## Inferring a Rydberg level and a localisation factor from microwave ionisation

Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), with $\omega=2\pi\nu$. The atom is a one-dimensional model: one electron moves at $z>0$ in the potential $-1/z$, is reflected at $z=0$, and feels the added potential $Fz\cos(\omega t+\varphi)$. Its initial energy $-1/(2n_0^2)$ defines the effective quantum number $n_0$, which need not be an integer.

### Problem

One initial state is exposed to three microwave frequencies. At a field amplitude $F_i$ below the ionisation threshold, the final population $W$ is resolved by the number $N$ of absorbed photons. The tail $W\propto\exp(-2|N-N_0|/l)$, with $N_0$ the initial value, defines the localisation length $l_i$. The field is then raised until ionisation sets in, at amplitude $Q_i$. The readings below were made for this exercise and are rounded as data are.

| $\nu_i$ (GHz) | $F_i$ (V/cm) | $l_i$ (photons) | $Q_i$ (V/cm) |
|---|---|---|---|
| 17 | 4.5 | 11.2 | 6.8 |
| 27 | 7.5 | 6.2 | 11.3 |
| 38 | 11.0 | 4.5 | 17.4 |

The relative standard errors are $\sigma_l=$ 6 % for each $l_i$ and $\sigma_Q=$ 2 % for each $Q_i$, all independent. In addition, all fields share one calibration factor with relative standard error $\sigma_s=$ 3 %. The settings $F_i$ have no other error.

Find $n_0$ and the factor $\lambda$ in $l=\lambda k^2/2$, where $k$ is the largest photon number exchanged in one passage of the core. Both parameters are common to the three runs. Derive their errors, and check that the runs lie in the chaotic regime.

### The model

**Kick.** The energy $E=\dot z^2/2-1/z$ changes at the rate $-F\dot z\cos(\omega t+\varphi)$. For $\omega_0=\omega n_0^3>1$ the map takes the passage of the core from the zero-energy orbit, $z=(9/2)^{1/3}|t|^{2/3}$. Since $\dot z$ is odd in $t$,

$$\Delta E=F\sin\varphi\int_{-\infty}^{\infty}\dot z\sin\omega t\,dt
=\frac43\left(\frac92\right)^{1/3}F\sin\varphi\int_0^\infty t^{-1/3}\sin\omega t\,dt .$$

The last integral is $\Gamma(2/3)\sin(\pi/3)\,\omega^{-2/3}$. With $E=N\omega$, so that $N$ is negative for a bound state, division by $\omega$ gives

$$N'=N+k\sin\varphi,\qquad k=cF\omega^{-5/3},\qquad c=\frac{2}{\sqrt3}\left(\frac92\right)^{1/3}\Gamma\!\left(\frac23\right),$$

where $c=$ 2.58.

**Chaos border.** Until the next passage the phase advances by $\omega$ times the Kepler period, $2\pi\omega(-2\omega N')^{-3/2}$. Its derivative with respect to $N'$ is $6\pi\omega^2n^5$, where $n=(-2\omega N')^{-1/2}$. Linearised about $n_0$, the map is a standard map with parameter

$$K=6\pi\omega^2n_0^5k=6\pi c\,F_0\,\omega_0^{1/3},\qquad F_0=Fn_0^4 .$$

With the border taken at $K=1$, chaos requires $F_0>1/(6\pi c\,\omega_0^{1/3})$, where $6\pi c=$ 48.7.

**Localisation.** For random phases the variance of $N$ grows by $D=k^2/2$ per orbit. A packet of width $l$ is built from about $l$ eigenstates of the one-orbit evolution. Their phases have a mean spacing of about $2\pi/l$, which is resolved after about $l$ orbits. If diffusion stops then, $l^2\approx Dl$ and $l\approx D$. This estimate fixes the scaling, and $\lambda$ holds the numerical factor:

$$l=\frac{\lambda c^2}{2}F^2\omega^{-10/3}.$$

**Ionisation.** The continuum lies $N_I=1/(2n_0^2\omega)=n_0/(2\omega_0)$ photons above the initial level. The model identifies the onset of ionisation with $l=N_I$, hence

$$Q=\frac{\omega^{7/6}}{c\,n_0\sqrt\lambda},\qquad\text{or}\qquad Qn_0^4=\frac{\omega_0^{7/6}}{c\sqrt{\lambda n_0}} .$$

For $\lambda=1$ the denominator of the scaled form is $\sqrt{c^2n_0}$, with $c^2=$ 6.66.

### Inversion

The length measured below threshold gives $\lambda$. At fixed frequency $l\propto F^2$, so $l_i(Q_i/F_i)^2=N_I$, which gives $n_0$. Each run therefore yields

$$\lambda_i=\frac{2l_i\,\omega_i^{10/3}}{c^2F_i^2},\qquad
n_i=\frac{F_i}{Q_i\sqrt{2\omega_il_i}} .$$

The logarithms of the data are linear in $\ln\lambda$ and $\ln n_0$. Least squares minimises

$$S=\sum_i\frac{(\ln\lambda_i-\ln\lambda)^2}{\sigma_l^2}
+\sum_i\frac{1}{\sigma_Q^2}\left[\ln\frac{Q_i\,c\,n_0\sqrt\lambda}{\omega_i^{7/6}}\right]^2 .$$

The second sum depends on the parameters through $n_0\sqrt\lambda$ alone. The two sums can thus be minimised separately, and the solution is the pair of geometric means

$$\lambda=(\lambda_1\lambda_2\lambda_3)^{1/3},\qquad n_0=(n_1n_2n_3)^{1/3}.$$

In the next table, $\omega_0$ and $K$ are evaluated with the mean $n_0$, and $K$ with the field $F_i$.

| $\nu_i$ (GHz) | $\lambda_i$ | $n_i$ | $\omega_0$ | $K$ |
|---|---|---|---|---|
| 17 | 1.04 | 87.0 | 1.83 | 3.30 |
| 27 | 0.968 | 93.0 | 2.91 | 6.42 |
| 38 | 1.02 | 87.7 | 4.10 | 10.5 |

### How the errors carry through

Let $s$ be the common relative error of the field scale, and let $\epsilon_i$ and $\eta_i$ be the independent relative errors of $l_i$ and $Q_i$. To first order,

$$\delta\ln\lambda_i=\epsilon_i-2s,\qquad
\delta\ln n_i=-\eta_i-\tfrac12\epsilon_i .$$

The scale error cancels from $n_i$, which contains the ratio $F_i/Q_i$. In $\lambda_i$ it is doubled. Averaging over three runs gives

$$\sigma_{\ln\lambda}^2=\frac{\sigma_l^2}{3}+4\sigma_s^2,\qquad
\sigma_{\ln n_0}^2=\frac{1}{3}\left(\sigma_Q^2+\frac{\sigma_l^2}{4}\right),\qquad
\mathrm{cov}(\ln\lambda,\ln n_0)=-\frac{\sigma_l^2}{6}.$$

The covariance is negative because a length read too large raises $\lambda$ and lowers $n_0$. The results are

- $n_0=$ 89.2 ± 1.9,
- $\lambda=$ 1.01 ± 0.07,
- correlation coefficient -0.42.

The value $\lambda=1$, which corresponds to $l=k^2/2$, lies within one standard error. The minimum is $S=$ 2.5, below its expectation of 4 for six data and two parameters.

### Checking the premises

All three values of $\omega_0$ exceed 1. The smallest $K$ belongs to the first run. Since $K\propto Fn_0^5$ and the error of $n_0$ is independent of $s$,

$$\sigma_{\ln K}^2=\sigma_s^2+25\,\sigma_{\ln n_0}^2 .$$

This gives $K=$ 3.3 ± 0.4 for the first run, more than two standard errors above the border. At 17 GHz the classical border lies at $F_1/K=$ 1.36 V/cm, while ionisation sets in at 6.8 V/cm. Between these fields the classical map is chaotic, but the localisation length is shorter than the path to the continuum.

The field amplitudes $Q_i$ and $F_i$ are compared with the model's ionisation onset and the classical chaos border as functions of frequency, both drawn for the fitted $n_0=$ 89.2 and $\lambda=$ 1.01. The onset rises with frequency and passes close to the three readings $Q_i$, while the chaos border falls slowly. All three settings $F_i$ lie between the two curves.

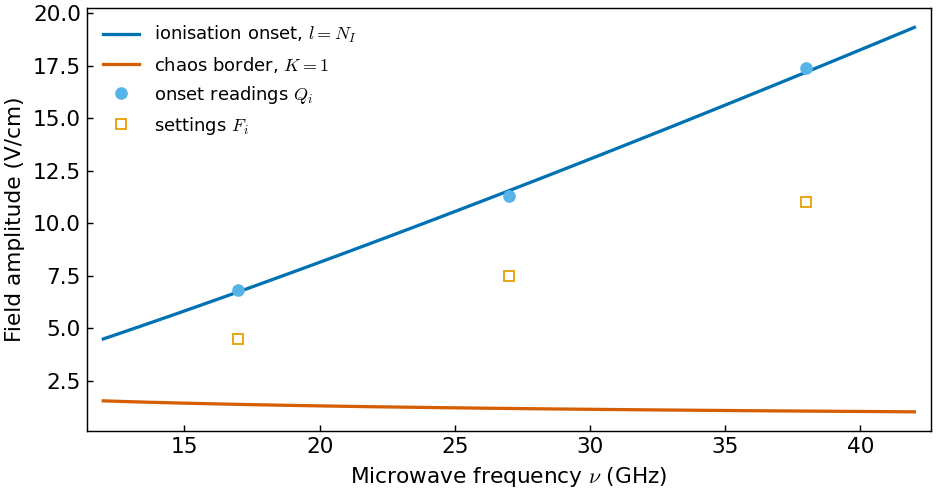

The zero-energy orbit affects the two parameters differently. On the full Kepler orbit, $z=n_0^2(1-\cos\xi)$ and $t=n_0^3(\xi-\sin\xi)$. For integer $\omega_0=m$ the same first-order integral replaces $c$ by

$$c_m=2m^{2/3}\int_0^\pi\sin\xi\,\sin[m(\xi-\sin\xi)]\,d\xi=2\pi m^{2/3}J_m'(m).$$

At $m=2$ this is 2.23, and a value $\lambda_i$ inferred there would be multiplied by $(c/c_2)^2=$ 1.34. That shift exceeds the standard error of $\lambda$. The inferred $\lambda$ therefore belongs to the map with the zero-energy kick, whereas $n_i$ does not contain $c$ and keeps its value.